THE LEHMBERG–AGARWAL MASTER EQUATION FROM THE GREEN TENSOR

Required: the equation of motion of N atoms after elimination of the electromagnetic field, its coefficients in terms of the classical Green tensor, the positivity and the sum rule of the decay matrix, and the collective decay rates of a model of Sr atoms in a cubic optical lattice.

1. Premises and conventions

SI units are used, and complex amplitudes refer to the time factor exp(−iωt). A dot product involves no complex conjugation, two vectors written side by side form a dyadic, and 𝟙 is the unit tensor. Re and Im of a tensor are taken component by component. The anticommutator is {A, B} = AB + BA, PV denotes the principal value, and c.c. and h.c. denote the complex and Hermitian conjugates.

Premise 1. N identical two-level atoms sit in vacuum at fixed, distinct positions r_i. Their levels |g⟩ and |e⟩ are separated by ħω₀. With σ_i⁻ = |g⟩⟨e| on atom i and σ_i⁺ its adjoint, the dipole operator of that atom is dσ_i⁻ + d*σ_i⁺. The vector d is the same for all atoms and may be complex.

Premise 2. The field, together with any surrounding linear bodies, is a set of harmonic modes ν with frequencies ω_ν > 0 and [a_ν, a_ν′†] = δ_νν′:

H_F = Σ_ν ħω_ν a_ν†a_ν,   E(r) = Σ_ν [u_ν(r) a_ν + u_ν*(r) a_ν†].   (1)

The mode functions u_ν are smooth at the atoms. Mode sums include integration over a continuum. They carry a smooth high-frequency cutoff, which is removed at the end in quantities involving two different points.

Premise 3. The coupling is the electric-dipole interaction in multipolar form, with no direct term between different atoms:

V = −Σ_i (dσ_i⁻ + d*σ_i⁺)·E(r_i).   (2)

Premise 4. The bodies are passive and nonmagnetic, with scalar permittivity ε(r,ω). By Maxwell's equations, a prescribed dipole p exp(−iωt) + c.c. at r′ produces at r ≠ r′ a mean field of amplitude μ₀ω² G(r,r′,ω)·p, where the Green tensor G is the outgoing solution of

∇×∇×G − (ω²/c²) ε(r,ω) G = 𝟙 δ(r − r′).   (3)

Lorentz reciprocity then gives G(r′,r,ω)ᵀ = G(r,r′,ω).

Premise 5. At t = 0 the field is in its vacuum state |0⟩ and is uncorrelated with the atoms.

Premise 6. The coupling is kept to second order (Born approximation). Field correlations at the atoms die out within a time τ_c, which includes the travel time of light between them. If w is the rate at which the atomic state changes in the interaction picture, then wτ_c ≪ 1 (Markov approximation) and w ≪ ω₀ (secular approximation). The times considered satisfy t ≫ τ_c and t ≫ 1/ω₀.

2. The Green tensor as a sum over modes

Couple the field to the prescribed dipole of Premise 4, switched on with a factor exp(ηt), η → 0⁺. The Heisenberg equation of a mode gives

d⟨a_ν⟩/dt = −iω_ν⟨a_ν⟩ + (i/ħ) u_ν*(r′)·[p exp(−iωt) + p* exp(iωt)] exp(ηt).

Its driven solution is

⟨a_ν⟩ = (1/ħ) u_ν*(r′)·[p exp(−iωt)/(ω_ν − ω − i0) + p* exp(iωt)/(ω_ν + ω − i0)].

Insert this and its conjugate into (1) and collect the terms proportional to exp(−iωt). By Premise 4 their sum is μ₀ω² G·p for every p. For ω > 0, therefore,

μ₀ω² G(r,r′,ω) = (1/ħ) Σ_ν [u_ν(r) u_ν*(r′)/(ω_ν − ω − i0) + u_ν*(r) u_ν(r′)/(ω_ν + ω)].   (4)

Now exchange r and r′ in (4), transpose, and take the complex conjugate. By reciprocity the left side becomes μ₀ω² G*(r,r′,ω). On the right, −i0 turns into +i0 and nothing else changes. Subtracting the result from (4) and using 1/(y − i0) − 1/(y + i0) = 2πi δ(y) gives

Σ_ν u_ν(r) u_ν*(r′) δ(ω − ω_ν) = (ħμ₀ω²/π) Im G(r,r′,ω).   (5)

The left side contains smooth modes of a single frequency, and its value at r′ = r defines Im G(r,r,ω).

3. Born–Markov elimination of the field

Define the coupling frequencies

α_iν = d*·u_ν(r_i)/ħ,   β_iν = d·u_ν(r_i)/ħ.   (6)

In the interaction picture with respect to the free atoms and the free field, (2) becomes

V(t) = −ħ Σ_ν [A_ν(t) a_ν exp(−iω_νt) + h.c.],

A_ν(t) = Σ_i [α_iν σ_i⁺ exp(iω₀t) + β_iν σ_i⁻ exp(−iω₀t)].   (7)

The α terms are the co-rotating ones and the β terms the counter-rotating ones. Both are kept.

The total density operator χ obeys dχ/dt = −(i/ħ)[V(t), χ]. Integrate this equation from 0 to t, substitute the result into its right side, and trace over the field. The first-order term vanishes by Premise 5, because ⟨0|a_ν|0⟩ = 0. The atomic density operator ρ = Tr_F χ thus obeys

dρ/dt = −(1/ħ²) ∫₀ᵗ dτ Tr_F [V(t), [V(t − τ), χ(t − τ)]].   (8)

The right side is already of second order in V, so the Born approximation replaces χ(t − τ) by ρ(t − τ) ⊗ |0⟩⟨0|. The field then enters through its vacuum correlation functions, which die out for τ > τ_c. Since wτ_c ≪ 1 and t ≫ τ_c, we replace ρ(t − τ) by ρ(t) and extend the integral to infinity.

In the vacuum ⟨a_ν a_ν′†⟩ = δ_νν′, while ⟨a†a⟩, ⟨aa⟩ and ⟨a†a†⟩ vanish. The four terms of the double commutator form two Hermitian-conjugate pairs:

dρ/dt = Σ_ν ∫₀^∞ dτ exp(−iω_ντ) [A_ν†(t − τ) ρ A_ν(t) − A_ν(t) A_ν†(t − τ) ρ] + h.c.   (9)

4. Secular approximation and time integrals

Insert (7) into (9). Products of an α with a β carry the factor exp(±2iω₀t). Because w ≪ ω₀, ρ is constant over a period of this factor, and these products are dropped on averaging over that period. The products α_iν α_jν* carry exp[−i(ω_ν − ω₀)τ], and the products β_iν β_jν* carry exp[−i(ω_ν + ω₀)τ]. Their integrals follow from

∫₀^∞ dτ exp(−iyτ − ητ) = −i/(y − iη) → π δ(y) − i PV(1/y).

For y = ω_ν + ω₀ > 0 the delta function vanishes. Define three matrices:

Γ_ij = 2π Σ_ν α_iν α_jν* δ(ω_ν − ω₀),

P_ij = −PV Σ_ν α_iν α_jν*/(ω_ν − ω₀),

Q_ij = −Σ_ν β_iν β_jν*/(ω_ν + ω₀).   (10)

Each is Hermitian, since exchanging i and j conjugates every term. Equation (9) now reads

dρ/dt = Σ_ij (Γ_ij/2 + iP_ij)(σ_j⁻ ρ σ_i⁺ − σ_i⁺σ_j⁻ ρ) + Σ_ij iQ_ij (σ_j⁺ ρ σ_i⁻ − σ_i⁻σ_j⁺ ρ) + h.c.   (11)

5. The master equation

Write out the Hermitian conjugate in (11), exchange the labels i and j in it, and use the Hermiticity of the three matrices. It becomes

Σ_ij (Γ_ij/2 − iP_ij)(σ_j⁻ ρ σ_i⁺ − ρ σ_i⁺σ_j⁻) − Σ_ij iQ_ij (σ_j⁺ ρ σ_i⁻ − ρ σ_i⁻σ_j⁺).

On addition, the P and Q terms with ρ in the middle cancel, and the two halves of the corresponding Γ term add. The remaining Γ terms form an anticommutator. The remaining P and Q terms form the commutator

−i [Σ_ij (P_ij σ_i⁺σ_j⁻ + Q_ij σ_i⁻σ_j⁺), ρ].

For i ≠ j the operators commute, so σ_i⁻σ_j⁺ = σ_j⁺σ_i⁻. For i = j we have σ_i⁻σ_i⁺ = 1 − σ_i⁺σ_i⁻, and the constant drops out of the commutator. Hence, with the Hermitian matrix

J_ij = P_ij + Q_ji for i ≠ j,   J_ii = P_ii − Q_ii,   (12)

the atoms obey, in the frame rotating at ω₀, the Lehmberg–Agarwal master equation

dρ/dt = −i [Σ_ij J_ij σ_i⁺σ_j⁻, ρ] + Σ_ij Γ_ij (σ_j⁻ ρ σ_i⁺ − ½{σ_i⁺σ_j⁻, ρ}).   (13)

6. The coefficients in terms of the Green tensor

Set r = r_i, r′ = r_j and ω = ω₀ in (4). Multiply by d* from the left and by d from the right, and divide by ħ. With (6),

(μ₀ω₀²/ħ) d*·G(r_i,r_j,ω₀)·d = Σ_ν [α_iν α_jν*/(ω_ν − ω₀ − i0) + β_jν β_iν*/(ω_ν + ω₀)].

Since 1/(y − i0) = PV(1/y) + iπ δ(y), the first sum is −P_ij + iΓ_ij/2. The second sum is −Q_ji. By (12),

J_ij − iΓ_ij/2 = −(μ₀ω₀²/ħ) d*·G(r_i,r_j,ω₀)·d,   i ≠ j.   (14)

The counter-rotating terms have supplied Q_ji, which is the second term of the Green tensor (4). Inserting (5) into the definition of Γ_ij, and then using (14), separates the two coefficients:

Γ_ij = (2μ₀ω₀²/ħ) d*·Im G(r_i,r_j,ω₀)·d for all i and j,

J_ij = −(μ₀ω₀²/ħ) d*·Re G(r_i,r_j,ω₀)·d for i ≠ j.   (15)

The diagonal element J_ii is not given by (14), because Q_ii enters (12) with the opposite sign. It is the shift P_ii of the excited level minus the shift Q_ii of the ground level, evaluated with the cutoff of Premise 2. A shift common to all atoms is equivalent to a change of ω₀, and its effect on the coefficients lies beyond second order. We count it as part of ω₀. In free space all J_ii are equal by translation invariance, so there J_ii = 0 with this convention.

Equations (13) to (15) hold under Premises 1 to 6.

7. Positivity and collective decay channels

For any complex numbers v_1, …, v_N, definition (10) gives

Σ_ij v_i* Γ_ij v_j = 2π Σ_ν |Σ_i v_i* α_iν|² δ(ω_ν − ω₀) ≥ 0.   (16)

The decay matrix is therefore positive semidefinite. By the spectral theorem, Γ_ij = Σ_m γ_m U_im U_jm*, with U unitary and all γ_m ≥ 0. In terms of the collective operators C_m = Σ_j U_jm* σ_j⁻, the dissipative part of (13) is

Σ_m γ_m (C_m ρ C_m† − ½{C_m†C_m, ρ}).   (17)

This is the Lindblad form with non-negative rates. By Lindblad's theorem the evolution preserves the trace of ρ and is completely positive.

The excitation number M = Σ_i σ_i⁺σ_i⁻ commutes with every σ_i⁺σ_j⁻, and [M, C_m] = −C_m. The atoms thus lose excitation at the rate

−d⟨M⟩/dt = Σ_m γ_m ⟨C_m†C_m⟩ = Σ_ij Γ_ij ⟨σ_i⁺σ_j⁻⟩.   (18)

In the singly excited state C_m†|g…g⟩ this rate equals γ_m.

8. Free space and the sum rule

Let ε = 1, k = ω₀/c, R = |r − r′|, n = (r − r′)/R and x = kR. The outgoing wave φ = exp(ikR)/(4πR) obeys (∇² + k²)φ = −δ(r − r′). Then G = (𝟙 + ∇∇/k²)φ solves (3): the curl of the gradient term vanishes and ∇×∇×(𝟙φ) = ∇∇φ − 𝟙∇²φ, so the left side of (3) is −𝟙(∇² + k²)φ.

For R > 0 we have ∇∇φ = φ″ nn + (φ′/R)(𝟙 − nn), with the radial derivatives φ′ = (ik − 1/R)φ and φ″ = (−k² − 2ik/R + 2/R²)φ. Therefore

G = [k exp(ix)/(4πx³)] [(x² + ix − 1) 𝟙 + (3 − 3ix − x²) nn].   (19)

As x → 0, (sin x)/x → 1 and (cos x)/x² − (sin x)/x³ → −1/3. The nn part of Im G then vanishes, and Im G → 𝟙 k/(6π). By (15), every diagonal element Γ_ii equals the single-atom rate

Γ = μ₀ω₀² |d|² k/(3πħ) = ω₀³|d|²/(3πε₀ħc³).   (20)

For a pair of atoms let R = |r_i − r_j| and q = |d·n|²/|d|². Since μ₀ω₀²|d|²/ħ = 3πΓ/k, equations (14) and (19) give

J_ij − iΓ_ij/2 = −(3Γ/4) [exp(ix)/x³] [(1 − q)x² + (1 − 3q)(ix − 1)].

The tensor (19) is symmetric, so both coefficients in (15) are real and can be read off as real and imaginary parts:

Γ_ij = (3Γ/2) [(1 − q)(sin x)/x + (1 − 3q)((cos x)/x² − (sin x)/x³)],

J_ij = −(3Γ/4) [(1 − q)(cos x)/x − (1 − 3q)((sin x)/x² + (cos x)/x³)].   (21)

For x → 0, Γ_ij tends to Γ, and the 1/x³ term of ħJ_ij tends to the electrostatic dipole–dipole energy |d|²(1 − 3q)/(4πε₀R³).

The eigenvalues of a matrix add up to its trace, so for any arrangement of the atoms in free space

Σ_m γ_m = Σ_i Γ_ii = NΓ.   (22)

Together with (16) this gives 0 ≤ γ_m ≤ NΓ. It also shows that a superradiant channel (γ_m > Γ) must be accompanied by at least one subradiant channel (γ_m < Γ).

9. Numerical illustration: a model of Sr atoms in a cubic lattice

Represent the Sr atoms by two-level atoms in free space, with an assumed transition wavelength 2π/k = 2600 nm and an assumed decay rate Γ = 3.0 × 10⁵ s⁻¹. They are fixed on 2 × 2 × 2 neighbouring sites of a cubic optical lattice of assumed spacing ℓ = 200 nm, with d along the lattice axis z. All results below are those of this model. The parameters give kℓ = 0.483 and, by (20), |d| = 1.37 × 10⁻²⁹ C m.

The sites are ℓ(b_x, b_y, b_z), with each b equal to 0 or 1. By (21), the coupling of two sites is fixed by the set of coordinates in which they differ, and x and y are equivalent. There are five kinds of pair.

Edge along x or y (R = ℓ, q = 0):
Γ_x = 0.953861 Γ,   J_x = 6.000 Γ

Edge along z (R = ℓ, q = 1):
Γ_z = 0.976834 Γ,   J_z = -14.748 Γ

Face diagonal in the xy plane (R = √2 ℓ, q = 0):
Γ_xy = 0.908872 Γ,   J_xy = 1.984 Γ

Face diagonal in the xz or yz plane (R = √2 ℓ, q = 1/2):
Γ_xz = 0.931462 Γ,   J_xz = -1.843 Γ

Body diagonal (R = √3 ℓ, q = 1/3):
Γ_xyz = 0.887225 Γ,   J_xyz = -0.400 Γ

To check Premise 6, take for w the summed magnitudes Σ_ij |J_ij − iΓ_ij/2| = 8.1 × 10⁷ s⁻¹, and for τ_c the travel time √3 ℓ/c. Then wτ_c = 9.4 × 10⁻⁸ and w/ω₀ = 1.1 × 10⁻⁷, both much smaller than 1.

Choose three signs s = (s_x, s_y, s_z) and form the vector with components

v_s(b) = (s_x)^b_x (s_y)^b_y (s_z)^b_z/√8.

These eight vectors are orthonormal. Changing one coordinate of a site multiplies v_s by the corresponding sign. Summing over a site and its seven partners therefore shows that v_s is an eigenvector of both Γ_ij and J_ij, with the eigenvalues

γ_s = Γ + (s_x + s_y)Γ_x + s_z Γ_z + s_x s_y Γ_xy + (s_x + s_y)s_z Γ_xz + s_x s_y s_z Γ_xyz,

Δ_s = (s_x + s_y)J_x + s_z J_z + s_x s_y J_xy + (s_x + s_y)s_z J_xz + s_x s_y s_z J_xyz.   (23)

Let the atoms start with one excitation. The term σ_j⁻ ρ σ_i⁺ in (13) then feeds the ground state, and the singly excited block ρ₁ obeys dρ₁/dt = −i(Wρ₁ − ρ₁W†), where W_ij = J_ij − iΓ_ij/2. The state with amplitudes v_s consequently has the transition frequency ω₀ + Δ_s, and its population decays as exp(−γ_s t). Evaluating (23) with unrounded pair values gives:

s = (+,+,+):   γ_s = 7.54 Γ,   Δ_s = −4.85 Γ
s = (−,+,+) and (+,−,+):   γ_s = 0.181 Γ,   Δ_s = −16.3 Γ
s = (+,+,−):   γ_s = 0.0896 Γ,   Δ_s = 32.8 Γ
s = (−,−,+):   γ_s = 0.00228 Γ,   Δ_s = −21.5 Γ
s = (−,+,−) and (+,−,−):   γ_s = 0.00152 Γ,   Δ_s = 12.4 Γ
s = (−,−,−):   γ_s = 1.49 × 10⁻⁵ Γ,   Δ_s = 1.45 Γ

All eight rates are positive, in agreement with (16), and they add up to 8 Γ, as (22) requires for N = 8. The in-phase state is superradiant and takes 94.3 % of this sum, while the other seven states are subradiant. Compared with the single-atom lifetime 1/Γ = 3.33 × 10⁻⁶ s, the in-phase state has a lifetime of 4.42 × 10⁻⁷ s and the fully alternating state (−,−,−) a lifetime of 0.224 s.

The rates γ_s/Γ from (23) are plotted against the spacing ℓ on logarithmic axes, for the fixed wavelength of 2600 nm and d along z, with the assumed spacing of 200 nm marked. As ℓ shrinks, the in-phase rate approaches the bound 8Γ set by (22), while the rates of states with one, two and three minus signs fall as ℓ², ℓ⁴ and ℓ⁶. At larger spacings the curves cross, so that the in-phase state is subradiant at half a wavelength, and at a full wavelength all eight rates are close to Γ.

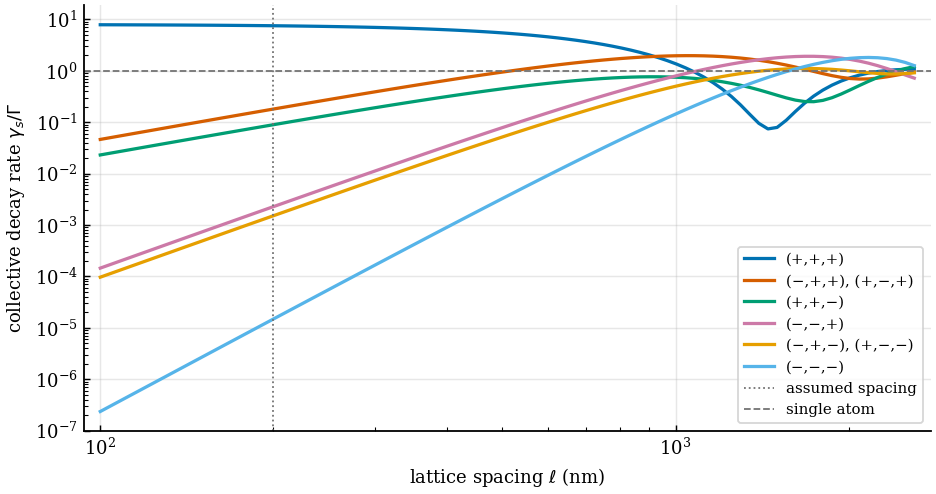

